Finite focus shift of an isolated trench in the boundary-layer mask model

A thick mask edge can be modelled as a thin-mask edge plus a narrow strip of light in quadrature with the light through the opening. For a clear trench this edge light shifts the best focus, and the shift stays finite when the neighbouring trenches move away:

   z∞ = −2π c w / (3λ)   (1)

Here w is the trench width, c the strength of the edge light and λ the wavelength. The reason is a balance of two phases. The mask-induced phase between the first and zeroth diffraction orders falls as 1/p² at large pitch p. The phase produced by a given defocus also falls as 1/p². Their ratio, which is the focus shift, has a finite limit.

1. Model and conventions

Lengths. All lengths are at wafer scale, so mask dimensions are divided by the reduction M. If c_m and w_m are measured on the mask, then c w = c_m w_m/M², and the wafer-side shift is −2π c_m w_m/(3λM²).

Mask. The film is opaque and the trench transmits with amplitude 1. One period, centred on the trench, has the transmission

   t(x) = 1 for |x| < w/2, and 0 elsewhere,
   plus i c [δ(x − w/2) + δ(x + w/2)].   (2)

The pattern repeats with pitch p > w. The strength c is real and has the dimension of a length: the delta function stands for a strip of width d and amplitude i c/d in the limit d → 0.

Phase sign. Fields vary as exp(−iωt), and a wave travelling towards +z carries exp(+ikz), with k = 2π/λ. A positive phase is therefore a delay, and c > 0 means edge light delayed by a quarter cycle. With the opposite time convention every amplitude is replaced by its complex conjugate, and the focus position is unchanged.

Focus sign. The plane z = 0 is the image of the mask plane. Positive z points along the light, away from the lens.

Illumination and lens. The light is coherent and arrives along the axis. The lens is free of aberrations, its pupil is symmetric, and the field is treated as a scalar. For the periodic mask the pupil passes the orders 0 and ±1 with equal weight and blocks the others. With numerical aperture NA this requires λ/p < NA < 2λ/p.

Best focus. The intensity has a component proportional to cos(2πx/p), its first harmonic. Best focus is the plane nearest z = 0 in which the coefficient of this component is largest.

2. Route A: phases of the diffraction orders

Step A1: order amplitudes. The amplitude of order n is the Fourier coefficient

   a_n = (1/p) ∫ t(x) exp(−2πi n x/p) dx, taken over one period.

Since t is even, the exponential may be replaced by a cosine. The clear part and the two edges give

   a_0 = (w + 2ic)/p,
   a_1 = a_−1 = (1/p) [ (p/π) sin(πw/p) + 2ic cos(πw/p) ].   (3)

Step A2: phase difference. The tangent of the phase of each order is the ratio of imaginary to real part:

   tan φ_0 = 2c/w,
   tan φ_1 = 2c (π/p) cot(πw/p).

Let both tangents be small in magnitude compared with 1. To first order in c each phase equals its tangent, so

   Δφ = φ_1 − φ_0 = 2c [ (π/p) cot(πw/p) − 1/w ].   (4)

Step A3: defocus. The first orders travel at an angle θ with sin θ = λ/p. Over a distance z they gain, relative to the zeroth order, the phase

   kz (cos θ − 1) ≈ −kz λ²/(2p²) = −πλz/p².   (5)

The approximation is the paraxial one. Write ψ = πλz/p². Apart from a common phase factor, the image field is

   u(x,z) = a_0 + 2 a_1 exp(−iψ) cos(2πx/p).   (6)

Step A4: first harmonic. Squaring the magnitude of (6) gives

   I(x,z) = |a_0|² + 4|a_1|² cos²(2πx/p)
            + 4|a_0||a_1| cos(Δφ − ψ) cos(2πx/p).   (7)

The squared cosine consists of a constant and a second harmonic, and neither depends on z. The first harmonic is largest when Δφ − ψ is a multiple of 2π. These planes are spaced by 2p²/λ. For |Δφ| < π the one nearest z = 0 has ψ = Δφ, hence

   z(p) = p² Δφ/(πλ)
        = (2c p²/(πλ)) [ (π/p) cot(πw/p) − 1/w ].   (8)

Step A5: large pitch. Put y = πw/p. Then (8) becomes

   z(p) = −(2π c w/λ) (1 − y cot y)/y².   (9)

For small y, y cot y = 1 − y²/3 − y⁴/45 − …, so (1 − y cot y)/y² tends to 1/3. This gives (1). The corresponding phase is

   Δφ → −2π² c w/(3p²),

which shows the 1/p² law directly.

Step A6: approach to the limit. The partial-fraction series of the cotangent,

   y cot y = 1 − 2 Σ y²/(n²π² − y²), summed over n = 1, 2, 3, …,

turns (9) into

   z(p)/z∞ = (6/π²) Σ 1/(n² − w²/p²).   (10)

For p > w every term is positive and decreases as p grows. Within the first-order formula, the magnitude of the shift therefore falls steadily with pitch and reaches |z∞| from above. The leading correction is

   z(p)/z∞ = 1 + π²w²/(15p²) + …   (11)

Step A7: the paraxial step and the limit. Without the approximation in (5), the condition for best focus reads

   Δφ + kz (cos θ − 1) = 0.

With cos θ = √(1 − λ²/p²) this gives

   z = Δφ / { k [1 − √(1 − λ²/p²)] }.   (12)

As p grows, the bracket 1 − √(1 − λ²/p²) approaches λ²/(2p²). Equation (12) thus has the same limit (1). The paraxial approximation changes the values at finite pitch but not the limit.

3. Route B: moments and the paraxial wave equation

This route does not calculate the Fourier coefficients of the trench. It replaces the trench by a line source whose position along the axis is complex. The real part of that position is the focus shift.

Step B1: response to a line. Let K(x,z) be the image field of a unit line opening at x = 0. For the periodic mask K includes the images of the repeated lines. The lens is linear and shift-invariant, so the trench produces

   u(x,z) = ∫ t(x′) K(x − x′, z) dx′, over one trench with its edges.   (13)

Step B2: moment expansion. Let K vary slowly over the width w. Expand K in powers of x′. The odd moments of t vanish because t is even, and

   u = M_0 K + (M_2/2) ∂²K/∂x² + …,
   M_0 = ∫ t dx,   M_2 = ∫ x² t dx.   (14)

The next term contains the fourth derivative of K. If K varies on the scale p, this term is of relative order (w/p)⁴.

Step B3: trade x-derivatives for a shift in z. After removal of the factor exp(ikz), a paraxial field obeys

   ∂K/∂z = (i/(2k)) ∂²K/∂x².   (15)

Therefore ∂²K/∂x² = −2ik ∂K/∂z. With m = M_2/M_0, equation (14) becomes

   u = M_0 [ K − ikm ∂K/∂z + … ] = M_0 K(x, z − ikm) + …   (16)

The two forms differ by terms with (∂/∂z)², which by (15) are fourth derivatives in x. They are of the order already dropped. The trench thus images like a line opening displaced along the axis by the complex distance ikm.

Step B4: the moments. The clear part contributes w to M_0 and w³/12 to M_2. Each edge contributes ic to M_0 and ic w²/4 to M_2. Hence

   m = (w³/12 + ic w²/2)/(w + 2ic).   (17)

Multiplying numerator and denominator by w − 2ic gives the imaginary part

   Im m = (cw/3)/(1 + 4c²/w²).   (18)

To first order in c this is cw/3. It is the difference of two contributions: cw/2 from the edge light in M_2, and −cw/6 from the edge light in M_0.

Step B5: locate the focus of the periodic mask. A periodic row of unit lines feeds all orders equally. With the orders 0 and ±1 passed,

   K(x,z) = (1/p) [ 1 + 2 exp(−iπλz/p²) cos(2πx/p) ].   (19)

This function satisfies (15), and its first harmonic is best at z = 0. Replacing z by z − ikm changes the exponential to

   exp[ −2π² Re m/p² ] × exp[ −i(πλ/p²)(z + k Im m) ].

The first factor is real and independent of z. It reduces the strength of the harmonic and leaves its focus in place. The second factor equals 1 at

   z = −k Im m = −(2π c w/(3λ))/(1 + 4c²/w²).   (20)

To first order in c this is (1). The dropped terms shift the phase by an amount of order (w/p)⁴. Division by πλ/p² turns this into a focus error of order w⁴/(λp²), which vanishes as p grows.

Step B6: a single trench. The same argument covers one trench with no neighbours. Take a Gaussian pupil, for which the line response is

   K(x,z) = (2πq)^(−1/2) exp(−x²/(2q)),   q = s² + iz/k.   (21)

The length s sets the width of the response, and s is taken large compared with w. This K also satisfies (15). The shift z → z − ikm replaces q by

   q′ = s² + Re m + i (z/k + Im m).   (22)

The intensity on the axis is proportional to 1/|q′|. It is largest when the imaginary part of q′ vanishes, which is again the plane (20). The limit of the periodic mask is therefore also the focus of a single trench seen through a pupil that does not resolve its width.

Step B7: meaning of the sign. At z = 0 and c > 0, q′ has a positive imaginary part. The phase of exp(−x²/(2q′)) is then

   + x² Im m/(2|q′|²).

It increases away from the axis. With the wave factor exp(+ikz), this is a diverging wave, which has already passed its waist. The focus lies at negative z, towards the lens. Reversing the sign of c makes the wave converge at z = 0 and moves the focus away from the lens.

4. What each route assumes

Both routes assume the mask (2), coherent light on the axis, a scalar field and an aberration-free lens with a symmetric pupil. They differ in what they take to be small and in the order in which the limits are taken.

Route A assumes:
 • Three orders form the image. The upper bound NA < 2λ/p then forces the aperture to shrink as the pitch grows.
 • Both 2c/w and 2c(π/p)|cot(πw/p)| are small compared with 1.
 • Defocus is paraxial. By (12), this condition can be dropped for the limit.
 • The ratio w/p need not be small before step A5. Equation (8) therefore gives the shift at finite pitch.

Route B assumes:
 • The line response K varies slowly across the trench. For three orders this means w ≪ p; for the Gaussian pupil it means w ≪ s.
 • K obeys the paraxial wave equation (15).
 • The strength c need not be small compared with w. Equation (20) keeps its full dependence on c within the model.
 • Three-order imaging is one case. The Gaussian pupil gives the same plane without a pitch.

The two routes also agree beyond first order in c. If the arctangents are kept in step A2, then

   Δφ = arctan[2c(π/p) cot(πw/p)] − arctan(2c/w).

At large p the two arguments differ by −2π²cw/(3p²). The derivative of the arctangent at 2c/w is 1/(1 + 4c²/w²). Multiplying the two gives the phase that belongs to (20).

The limit must not be read as the focus of an isolated trench at an arbitrary fixed aperture. A single trench has a continuous spectrum. At spatial frequency f its phase relative to f = 0 follows from (4) with 1/p replaced by f. The defocus that cancels this phase follows from (10) with w/p replaced by wf. For 0 < wf < 1 it grows in magnitude with f, so no single plane brings all these frequencies into phase. They share one plane in the limit of small wf, and that plane is (1).

5. Worked model: a trench in a thin metal mask

Consider a model of a thin nickel mask used in transmission at normal incidence. The metal enters through the assumption that the film is opaque and through an assumed edge strength c = 1.5 nm. The results are those of this model, not measured properties of nickel.

The wavelength is 13.5 nm and the trench width is 30 nm at wafer scale. At a reduction of 4 the trench on the mask is 120 nm wide. The ratio 2c/w, which is the first-order phase of the zeroth order, is 0.100 rad.

Equation (1) gives

   z∞ = −6.98 nm.

The full dependence on c in (20) changes this to −6.91 nm.

At finite pitch, equations (4) and (8) give the following values. Each pitch has its own aperture, chosen between λ/p and 2λ/p.

   p = 60 nm:  Δφ = −0.100 rad,  z = −8.49 nm,  z/z∞ = 1.216
   p = 90 nm:  Δφ = −0.0395 rad,  z = −7.55 nm,  z/z∞ = 1.082
   p = 150 nm:  Δφ = −0.0135 rad,  z = −7.17 nm,  z/z∞ = 1.027
   p = 600 nm:  Δφ = −8.24 × 10⁻⁴ rad,  z = −6.99 nm,  z/z∞ = 1.002

The phase tends to zero down the list while the focus shift settles at its limit. At the first pitch w/p = 1/2, the cotangent vanishes and the ratio is 12/π². With the propagation angle kept in full, equation (12) gives −8.38 nm at this pitch.

Both curves rise steeply at small pitch and then flatten towards the same line, z∞. They show the best focus against pitch from the paraxial equation (8) and from equation (12), for w = 30 nm, c = 1.5 nm and λ = 13.5 nm. The paraxial shift is the larger in magnitude, and the gap between the two closes as the pitch grows.

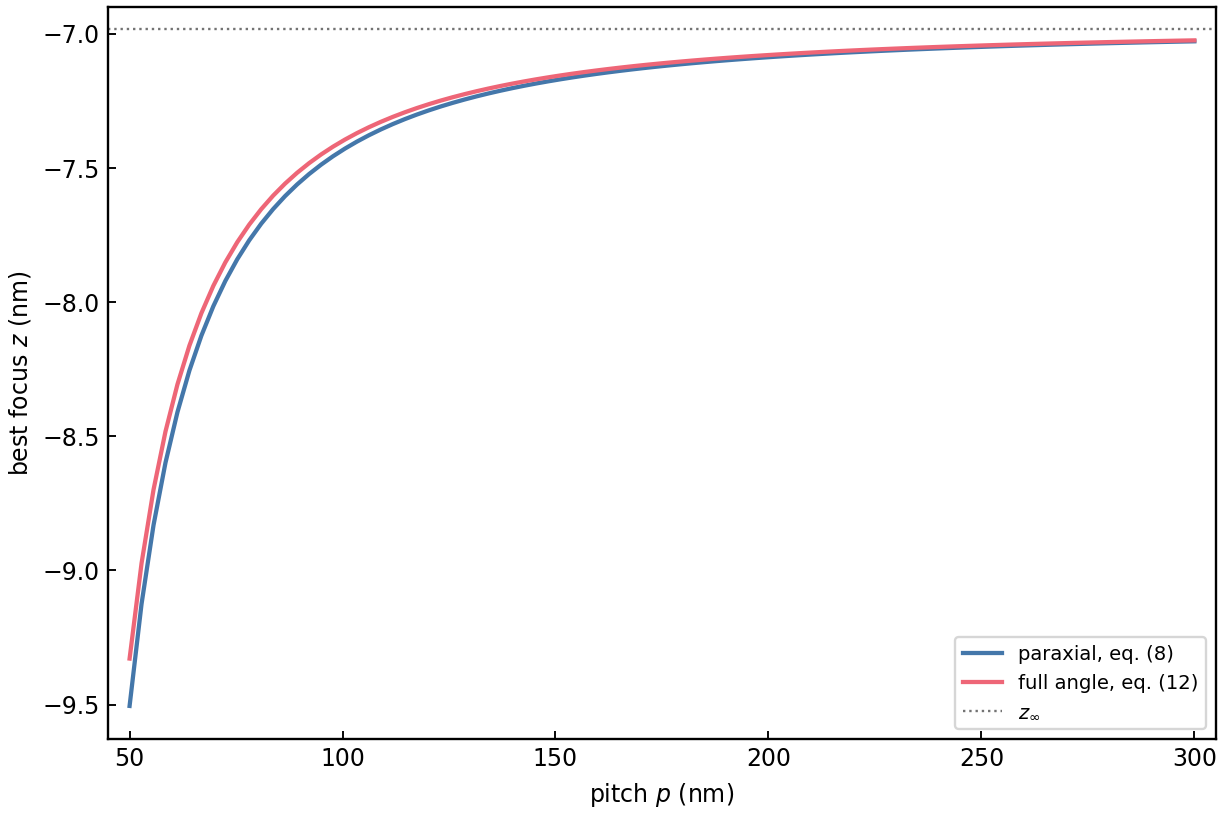

Correction by refocusing. Moving the wafer to z∞ cancels the leading 1/p² part of the phase. The phase left between the first and zeroth orders is

   Δφ − πλz∞/p² = −(2c/w) [1 − y cot y − y²/3],   y = πw/p.   (23)

At large pitch this tends to −(2c/w) y⁴/45. At p = 60 nm the remainder is −0.0178 rad, compared with −0.100 rad before refocusing. The best-focus planes of this pitch and of the isolated limit differ by 1.51 nm. A common wafer position cannot remove that difference, because it shifts both planes equally relative to the wafer. Setting c to zero at the mask edges removes the phase (4) at every pitch, and with it the difference.